\section*{Superlattice satellites: positions and intensities}

\textbf{Problem.} A crystal is grown along $z$ as $N$ identical periods. Each period consists of $n_A$ atomic layers of material A, of spacing $d_A$, followed by $n_B$ layers of material B, of spacing $d_B$.
(a) Find the intensity diffracted with the scattering vector along $z$.
(b) Locate the satellites, and obtain the period and the mean spacing from their angles.
(c) Find the intensity of each satellite.
(d) Reduce the result for equal spacings.
(e) Find how small the mismatch must be for the reduced form to hold.
(f) Evaluate the results for a model InGaN/GaN multiple quantum well near the $(0\;0\;0\;2)$ reflection.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The scattering is elastic and kinematic. Every atom sees the undisturbed incident plane wave of wavelength $\lambda$, and the singly scattered waves add coherently over the whole stack. Absorption and refraction are set to zero, and no substrate is included.
\item The geometry is symmetric: the incident and scattered beams each make the angle $\theta$ with the layers. Both wave vectors have length $2\pi/\lambda$, so their difference points along $z$ and has the magnitude
\begin{equation}
q=\frac{4\pi}{\lambda}\sin\theta . \label{eq:q}
\end{equation}
An atom of scattering amplitude $f$ at height $z$ contributes $f e^{iqz}$, whatever its position in the plane.
\item The layers are flat and laterally uniform, and they share one in-plane unit cell. The interfaces are abrupt, $n_A$ and $n_B$ are positive integers, and $N\ge 2$.
\item One atomic layer of material $X$ (A or B) is a slab of thickness $d_X$ with the amplitude $F_X=\sum_s f_s e^{iq\zeta_s}$. The sum runs over the atoms of the slab in one in-plane cell, and $\zeta_s$ is measured from the mid-plane of the slab. In an alloy, $f_s$ is the average over the occupants of the site.
\item The intensity is $I=|\mathcal{A}|^2$, where $\mathcal{A}$ is the amplitude of the stack per in-plane cell. Polarisation and instrumental factors are not part of $I$.
\end{enumerate}

The two thicknesses in a period are $t_A=n_Ad_A$ and $t_B=n_Bd_B$. We further write
\begin{equation}
L=t_A+t_B,\qquad n=n_A+n_B,\qquad \bar d=\frac{L}{n},\qquad x=\frac{t_A}{L}. \label{eq:defs}
\end{equation}

\subsection*{(a) Intensity of the stack}

Every sum needed is a geometric series. Taking half of the phase out of the numerator and of the denominator gives, for a positive integer $M$,
\begin{equation}
\sum_{j=0}^{M-1}e^{iju}=\frac{e^{iMu}-1}{e^{iu}-1}=e^{i(M-1)u/2}\,S_M(u),
\qquad S_M(u)=\frac{\sin(Mu/2)}{\sin(u/2)} . \label{eq:geo}
\end{equation}
Where the denominator vanishes, $S_M$ stands for its limit, whose modulus is $M$.

Put $z=0$ at the bottom of the first period. The mid-planes of its A layers lie at $(j+\frac12)d_A$, and those of its B layers at $t_A+(j+\frac12)d_B$. The amplitude of one period is therefore
\begin{equation}
F_P=F_A\sum_{j=0}^{n_A-1}e^{iq(j+1/2)d_A}
+F_B\,e^{iqt_A}\sum_{j=0}^{n_B-1}e^{iq(j+1/2)d_B}. \label{eq:FPsum}
\end{equation}
By Eq.~\eqref{eq:geo} the first sum equals $e^{iqt_A/2}S_{n_A}(qd_A)$ and the second equals $e^{iqt_B/2}S_{n_B}(qd_B)$. The centres of the two blocks, $t_A/2$ and $t_A+t_B/2$, are $L/2$ apart, so
\begin{equation}
F_P=e^{iqt_A/2}\left[F_A\,S_{n_A}(qd_A)+e^{iqL/2}F_B\,S_{n_B}(qd_B)\right]. \label{eq:FP}
\end{equation}

Period number $k$, with $k=0,\dots,N-1$, is the first period shifted by $kL$, and it contributes $F_Pe^{iqkL}$. Summing over $k$ with Eq.~\eqref{eq:geo} gives $\mathcal{A}=F_P\,e^{i(N-1)qL/2}S_N(qL)$. The phase factor has unit modulus, hence
\begin{equation}
\boxed{\,I(q)=|F_P(q)|^2\,\frac{\sin^2(NqL/2)}{\sin^2(qL/2)}\,} \label{eq:I}
\end{equation}
The first factor contains the internal structure of a period. The second, the interference function, depends on the stack through $N$ and $L$ alone.

\subsection*{(b) Positions of the satellites}

The interference function is the squared modulus of a sum of $N$ unit phasors. It reaches its greatest value, $N^2$, when all of them are in phase, that is at
\begin{equation}
q=\frac{2\pi p}{L},\qquad p\ \text{an integer}. \label{eq:comb}
\end{equation}
The nearest zeros lie at a distance $2\pi/(NL)$ on either side, so these peaks narrow as $1/N$ while their separation stays $2\pi/L$.

The slope of $|F_P|^2$ displaces the maximum of the product in Eq.~\eqref{eq:I}. Let $\kappa=q-2\pi p/L$, suppose $F_P\neq0$ at $\kappa=0$, and let $g$ be the derivative of $\ln|F_P|^2$ with respect to $q$ there. Expanding the sines gives $S_N^2=N^2[1-(N^2-1)L^2\kappa^2/12+\dots]$. The curvature of $\ln|F_P|^2$ does not grow with $N$, so for large $N$
\begin{equation}
\ln I\simeq\text{const}+g\kappa-\frac{(N^2-1)L^2\kappa^2}{12},
\qquad \kappa_{\max}\simeq\frac{6g}{(N^2-1)L^2}. \label{eq:shift}
\end{equation}
The displacement falls as $1/N^2$, faster than the width. From here on, the position of a satellite means the value in Eq.~\eqref{eq:comb}, and its intensity means $I$ at that position.

A uniform crystal with the mean spacing $\bar d$ would have its reflection of order $l$, a positive integer, at $q=2\pi l/\bar d=2\pi ln/L$. Because $ln$ is an integer, this point belongs to the set \eqref{eq:comb}. We count the satellites from it by writing $p=ln+m$:
\begin{equation}
q_m=\frac{2\pi l}{\bar d}+\frac{2\pi m}{L},
\qquad
\frac{2\sin\theta_m}{\lambda}=\frac{l}{\bar d}+\frac{m}{L}. \label{eq:qm}
\end{equation}
The second form follows from Eq.~\eqref{eq:q}. Positive $m$ lies on the high-angle side. Setting $m=0$ gives
\begin{equation}
\boxed{\,2\bar d\sin\theta_0=l\lambda,\qquad \bar d=\frac{n_Ad_A+n_Bd_B}{n_A+n_B}\,} \label{eq:zero}
\end{equation}
The zero order thus obeys Bragg's law for the mean spacing. If $n_A$ and $n_B$ are multiplied by a common factor, $\bar d$ is unchanged and the zero order stays in place, while all other orders move.

Now write Eq.~\eqref{eq:qm} for two orders $m_1$ and $m_2$ of the same reflection and subtract. The term $l/\bar d$ cancels, leaving $2(\sin\theta_{m_1}-\sin\theta_{m_2})/\lambda=(m_1-m_2)/L$, or
\begin{equation}
\boxed{\,L=\frac{(m_1-m_2)\,\lambda}{2\,(\sin\theta_{m_1}-\sin\theta_{m_2})}\,} \label{eq:period}
\end{equation}
Since the orders enter through their difference, the period can be found without identifying the zero order. Once that order is identified, Eq.~\eqref{eq:zero} gives $\bar d$, and the number of layers in a period is $n=L/\bar d$.

\subsection*{(c) Intensities for any mismatch}

At a satellite $qL/2=\pi p$. Two simplifications follow:
\begin{equation}
e^{iqL/2}=(-1)^p,\qquad
\sin\frac{qt_B}{2}=\sin\left(\pi p-\frac{qt_A}{2}\right)=-(-1)^p\sin\frac{qt_A}{2}. \label{eq:signs}
\end{equation}
The numerators of $S_{n_A}$ and $S_{n_B}$ in Eq.~\eqref{eq:FP} are $\sin(qt_A/2)$ and $\sin(qt_B/2)$. By Eq.~\eqref{eq:signs} the two terms share the factor $\sin(qt_A/2)$ and enter with opposite signs. With the interference function equal to $N^2$,
\begin{equation}
I_m=N^2\sin^2\frac{q_mt_A}{2}\,
\left|\frac{F_A}{\sin(q_md_A/2)}-\frac{F_B}{\sin(q_md_B/2)}\right|^2 . \label{eq:Iq}
\end{equation}
Here $F_A$ and $F_B$ are taken at $q_m$. If a denominator vanishes, Eq.~\eqref{eq:FPsum} is used instead.

To show the dependence on $m$, define the order $m_X$, in general not an integer, at which material $X$ alone would reflect: $2\pi l/d_X=2\pi(ln+m_X)/L$. Solving for $m_X$ and inserting $L$ gives
\begin{equation}
m_A=-\,l\,n_B\,\frac{d_A-d_B}{d_A},\qquad
m_B=l\,n_A\,\frac{d_A-d_B}{d_B}. \label{eq:mAB}
\end{equation}
From the definition, $q_md_X/2=\pi l+\pi d_X(m-m_X)/L$. Multiplying the case $X=A$ by $n_A$ gives $q_mt_A/2=\pi ln_A+\pi x(m-m_A)$. The multiples of $\pi$ produce overall signs, which disappear on squaring, so
\begin{equation}
I_m=N^2\sin^2[\pi x(m-m_A)]
\left|\frac{F_A}{\sin[\pi d_A(m-m_A)/L]}-\frac{F_B}{\sin[\pi d_B(m-m_B)/L]}\right|^2 . \label{eq:Im}
\end{equation}
No approximation beyond the five premises has been made.

\subsection*{(d) Equal spacings}

Let $d_A=d_B=\bar d$. Then $m_A=m_B=0$, $d_X/L=1/n$ and $x=n_A/n$. For $m=0$ every layer in Eq.~\eqref{eq:FPsum} carries the same phase factor $(-1)^l$, and therefore
\begin{equation}
I_0=N^2n^2|\bar F|^2,\qquad \bar F=\frac{n_AF_A+n_BF_B}{n}. \label{eq:I0}
\end{equation}
For $0<|m|<n$ the two denominators in Eq.~\eqref{eq:Im} are equal and nonzero, which gives
\begin{equation}
I_m=N^2\,|F_A-F_B|^2\,\frac{\sin^2(\pi m t_A/L)}{\sin^2(\pi m/n)} . \label{eq:matched}
\end{equation}
The zero order measures the mean amplitude of a layer, and the satellites measure the contrast between the two materials.

For low orders, $\pi|m|\ll n$, the sine in the denominator may be replaced by its argument:
\begin{equation}
\boxed{\,I_m\simeq\left(\frac{Nn}{\pi}\right)^2|F_A-F_B|^2\,\frac{\sin^2(\pi m t_A/L)}{m^2},\qquad m\neq0\,} \label{eq:law}
\end{equation}
With $y=\pi m/n$, the ratio of Eq.~\eqref{eq:matched} to Eq.~\eqref{eq:law} is $y^2/\sin^2y=1+y^2/3+\dots$, which fixes the error of this step.

An order $m\neq0$ with $|m|<n$ is extinguished whenever $mt_A/L$ is an integer; for $t_A=t_B$ these are the even orders. If $F_A-F_B$ is constant over the range of $q$ considered, the orders $+m$ and $-m$ are equally strong, and Eq.~\eqref{eq:law} has the envelope $1/m^2$.

\subsection*{(e) How small the mismatch must be}

Define the mismatch $\delta=(d_A-d_B)/\bar d$, so that $d_A=\bar d\,(1+n_B\delta/n)$ and $d_B=\bar d\,(1-n_A\delta/n)$. Suppose that $\pi|m-m_X|\ll L/d_X$ for both materials. The sines in the denominators of Eq.~\eqref{eq:Im} may then be replaced by their arguments, and the expression inside the modulus becomes
\begin{equation}
\frac{L}{\pi}\,
\frac{m\,(d_BF_A-d_AF_B)-(d_Bm_BF_A-d_Am_AF_B)}{d_Ad_B\,(m-m_A)(m-m_B)} . \label{eq:bracket}
\end{equation}
The expressions for $d_A$ and $d_B$ give $d_BF_A-d_AF_B=\bar d\,(F_A-F_B-\delta\bar F)$. Equation~\eqref{eq:mAB} gives $d_Bm_BF_A-d_Am_AF_B=\bar d\,ln\,\delta\bar F$. Inserting both, with $L=n\bar d$, we obtain
\begin{equation}
I_m\simeq\left(\frac{Nn}{\pi}\,\frac{\bar d^{\,2}}{d_Ad_B}\right)^2
\frac{\sin^2[\pi x(m-m_A)]}{(m-m_A)^2(m-m_B)^2}\,
\left|m\,(F_A-F_B)-(ln+m)\,\delta\,\bar F\right|^2 . \label{eq:strain}
\end{equation}
The modulus contains a contrast term and a mismatch term. The second gives satellites even when $F_A=F_B$. For real amplitudes with $F_A>F_B>0$ and $\delta>0$, the two terms oppose each other for $m>0$ and reinforce each other for $m<0$.

Comparing factor by factor, Eq.~\eqref{eq:strain} reduces to Eq.~\eqref{eq:law} for an order that is not extinguished if
\begin{equation}
|\delta|\ll1,\qquad |m_B|\ll|m|,\qquad \pi x|m_A|\ll|\sin(\pi m x)|, \label{eq:cond1}
\end{equation}
and if, in addition,
\begin{equation}
R_m=\frac{(ln+m)\,|\delta|\,|\bar F|}{|m|\,|F_A-F_B|}\ll1 . \label{eq:cond2}
\end{equation}
The third condition in \eqref{eq:cond1} keeps the sine in the numerator unchanged, and it implies $|m_A|\ll|m|$ because $|\sin(\pi mx)|\le\pi|m|x$. Condition~\eqref{eq:cond2} shows that a mismatch small compared with unity is not sufficient: it must be small compared with the relative contrast $|F_A-F_B|/|\bar F|$ multiplied by $|m|/(ln+m)$.

\subsection*{(f) A model InGaN/GaN multiple quantum well}

A wurtzite cell of height $c$ contains two metal--nitrogen layers, related by a screw operation along $c$ with the translation $c/2$. By premise 2 they have the same amplitude. The layer spacing is thus $d=c/2$, and the $(0\;0\;0\;2)$ reflection is $l=1$.

Take $N=10$ periods, each with $n_A=10$ layers of InGaN (the well) and $n_B=30$ layers of GaN (the barrier), and X-rays of wavelength $\lambda=0.154$~nm. The model has the assumed spacings $d_A=0.265$~nm and $d_B=0.260$~nm. Its layer amplitudes are assumed real and independent of $q$, with the assumed values $F_A=27$ and $F_B=25$ in units of the amplitude of one electron. All the results below belong to this model.

\textbf{Positions.} Equation~\eqref{eq:defs} gives $n=40$, $L=10.45$~nm, $\bar d=0.26125$~nm and $x=0.2536$. By Eq.~\eqref{eq:zero} the zero order lies at $\theta_0=17.142^\circ$, below the Bragg angle $17.227^\circ$ that belongs to the barrier spacing. The other angles follow from Eq.~\eqref{eq:qm} and are listed in the table. As a check, $\sin\theta_{+2}=0.309474$ and $\sin\theta_{-2}=0.280000$, inserted in Eq.~\eqref{eq:period} with $m_1-m_2=4$, return $L=10.45$~nm.

\textbf{Intensities.} Equation~\eqref{eq:mAB} gives $m_A=-0.566$ and $m_B=0.192$. The third column of the table follows from Eq.~\eqref{eq:Im}. The last two columns describe a matched stack with the same amplitudes and layer numbers but with both spacings set to $\bar d$. It has the same satellite angles, and $t_A/L=1/4$. Each intensity is referred to the zero order of its own stack, which for the matched stack is Eq.~\eqref{eq:I0}.

\begin{center}
\begin{tabular}{rcccc}
\hline
 & & \multicolumn{3}{c}{$10^4\,I_m/I_0$}\\
$m$ & $\theta_m$ (degrees) & mismatched, Eq.~\eqref{eq:Im} & matched, Eq.~\eqref{eq:matched} & matched, Eq.~\eqref{eq:law}\\
\hline
$-4$ & 15.383 & 0.795 & 0 & 0\\
$-3$ & 15.821 & 13.5 & 0.353 & 0.346\\
$-2$ & 16.260 & 69.3 & 1.57 & 1.56\\
$-1$ & 16.700 & 310 & 3.12 & 3.12\\
$0$ & 17.142 & $10^4$ & $10^4$ & --\\
$+1$ & 17.584 & 297 & 3.12 & 3.12\\
$+2$ & 18.028 & 16.2 & 1.57 & 1.56\\
$+3$ & 18.472 & 0.309 & 0.353 & 0.346\\
$+4$ & 18.918 & 0.204 & 0 & 0\\
\hline
\end{tabular}
\end{center}

In the matched stack the pattern is symmetric and the fourth orders are extinguished. Equation~\eqref{eq:matched} exceeds the $1/m^2$ law by 1.9\,\% at $|m|=3$, and by less at the lower orders.

The mismatched stack has $\delta=1.91\,\%$ and $\bar F=25.5$, so that $R_{+1}=10.0$ and $R_{-1}=9.52$. Condition~\eqref{eq:cond2} is violated: for $m=+1$ it would require $|\delta|\ll 0.19\,\%$. Relative to the zero order, the satellites $m=-1$ and $m=+1$ are stronger than in the matched stack by the factors 99 and 95. The fourth orders are present, and each listed order $-m$ is stronger than its partner $+m$. For this model the period and the mean spacing follow from Eqs.~\eqref{eq:period} and \eqref{eq:zero}, which hold for any mismatch, while the intensities do not follow from the equal-spacing forms \eqref{eq:matched} and \eqref{eq:law}.

The relative intensity $I_m/I_0$ of the two first-order satellites, from Eq.~\eqref{eq:Im}, is plotted against the mismatch $\delta$, with $\bar d$, $n_A=10$, $n_B=30$, $F_A=27$ and $F_B=25$ held fixed. Both orders stay near the matched value of Eq.~\eqref{eq:matched} only while $\delta\ll 0.19\,\%$; near that mismatch the contrast and mismatch terms cancel for $m=+1$ and this satellite vanishes, whereas they reinforce each other for $m=-1$. At the model's $\delta=1.91\,\%$ the mismatch term dominates, and both satellites lie far above the matched value.

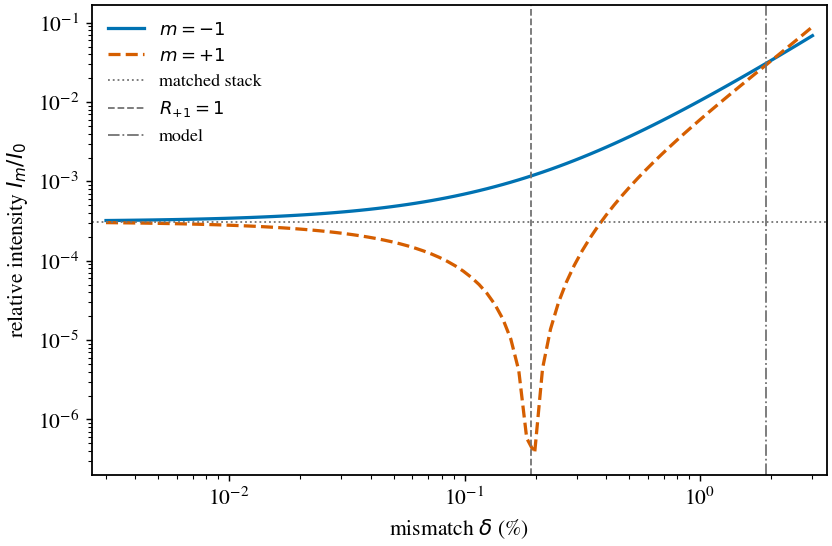

